How much dipolar loss does film 2 have at 1 Hz, one decade beyond the left edge of panel (b)? The curves are Cole-Cole model spectra with rough, illustrative values for moist porous organosilicate films. Conduction is left out. Three readings are enough for the extrapolation: the full step $\Delta\varepsilon$ of $\varepsilon'$, the height $h$ of the loss peak and its frequency $f_0$.

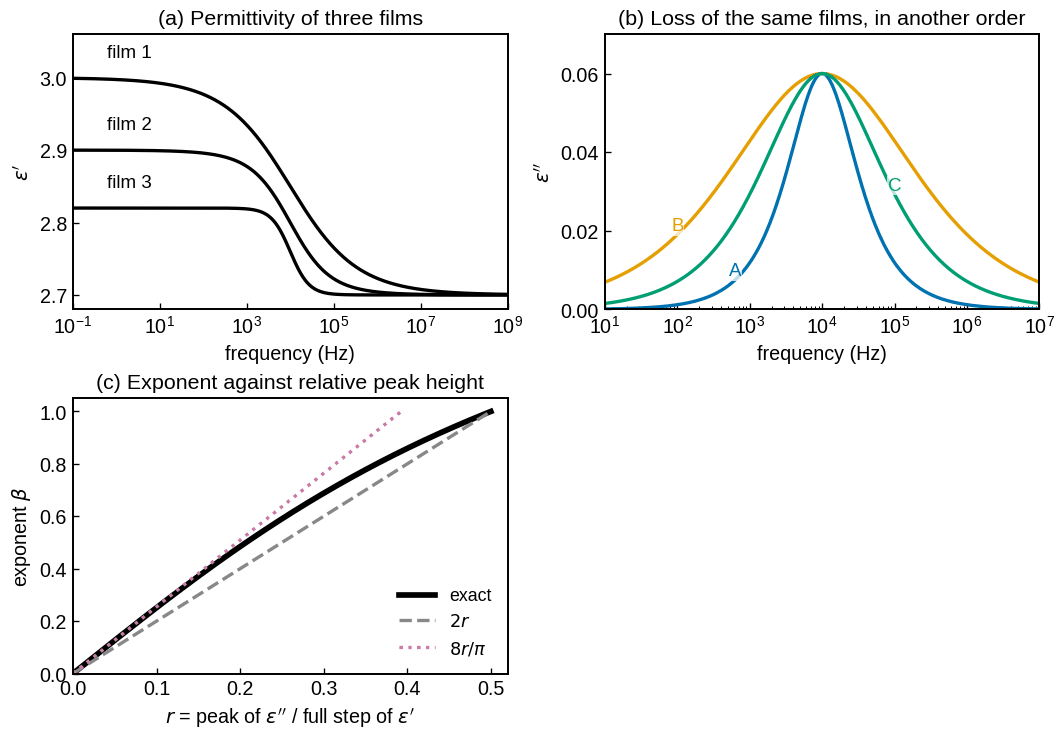

**Readings.** Subtract the two plateaus of film 2 in (a) to get $\Delta\varepsilon$, good to about ±0.005. The letters in (b) don't follow the film numbers, but all three peaks share one height and one position, so $h=0.060\pm0.001$ and $f_0=10^4$ Hz, within perhaps 10%, hold for any of them. The ratio is $r=h/\Delta\varepsilon=0.30$.

**Exponent.** Go up from $r=0.30$ to the thick curve in (c). It represents

$$\beta=\frac{4}{\pi}\arctan(2r),$$

which gives $\beta=0.688$. A Cole-Cole peak with this exponent is 2.0 decades wide at half height. Lay a horizontal line at $\varepsilon''=0.03$ in (b): only one curve has that width, and it is film 2's.

**Extrapolation.** Far below the peak, the Cole-Cole loss tends to $\Delta\varepsilon\,\sin(\pi\beta/2)\,(f/f_0)^\beta$. Eliminating the sine with the relation above leaves

$$\varepsilon''(f)\approx\frac{4h}{1+4r^2}\left(\frac{f}{f_0}\right)^{\beta}.$$

At 1 Hz this is

$$\varepsilon''\approx\frac{0.240}{1.36}\times10^{-4\times0.688}=3.1\times10^{-4}.$$

The neglected terms change this by only about 0.2%.

**Uncertainty.** The height enters twice, as a prefactor and through $\beta$, and the exponent wins. Differentiating at 1 Hz gives

$$\frac{\delta\varepsilon''}{\varepsilon''}\approx-4.7\,\frac{\delta h}{h}+5.7\,\frac{\delta\Delta\varepsilon}{\Delta\varepsilon}-0.69\,\frac{\delta f_0}{f_0}.$$

The first coefficient is negative: at a fixed step, a *higher* peak means *less* loss at 1 Hz, because the loss is gathered closer to $f_0$. The three reading errors contribute about 8%, 14% and 7%. Added in quadrature they make 18%, so

$$\varepsilon''(1\ \text{Hz})=(3.1\pm0.6)\times10^{-4}.$$

The step dominates the error budget, so a better reading of the plateaus in (a) helps more than a better reading of the peak.

**What it means for a measurement.** A dc conductivity $\sigma$ adds $\sigma/(2\pi f\varepsilon_0)$ to the loss. At 1 Hz it equals the dipolar part when

$$\sigma=2\pi f\varepsilon_0\varepsilon''\approx1.7\times10^{-16}\ \text{S/cm}.$$

In a film with $10^{-12}$ S/cm, conduction would exceed the dipolar loss at this frequency by a factor of nearly 6000. Subtracting it would then be hopeless in practice, and the wing would have to be inferred from the step and the peak, on the assumption that the Cole-Cole form continues to 1 Hz.

**A new film.** Suppose the step is 0.15 and the peak reaches 0.060 at 1 kHz. Find $\beta$ from the thick curve in (c) at $r=0.40$, then use the wing formula with three decades between $f$ and $f_0$. The loss at 1 Hz should come out near $4\times10^{-4}$.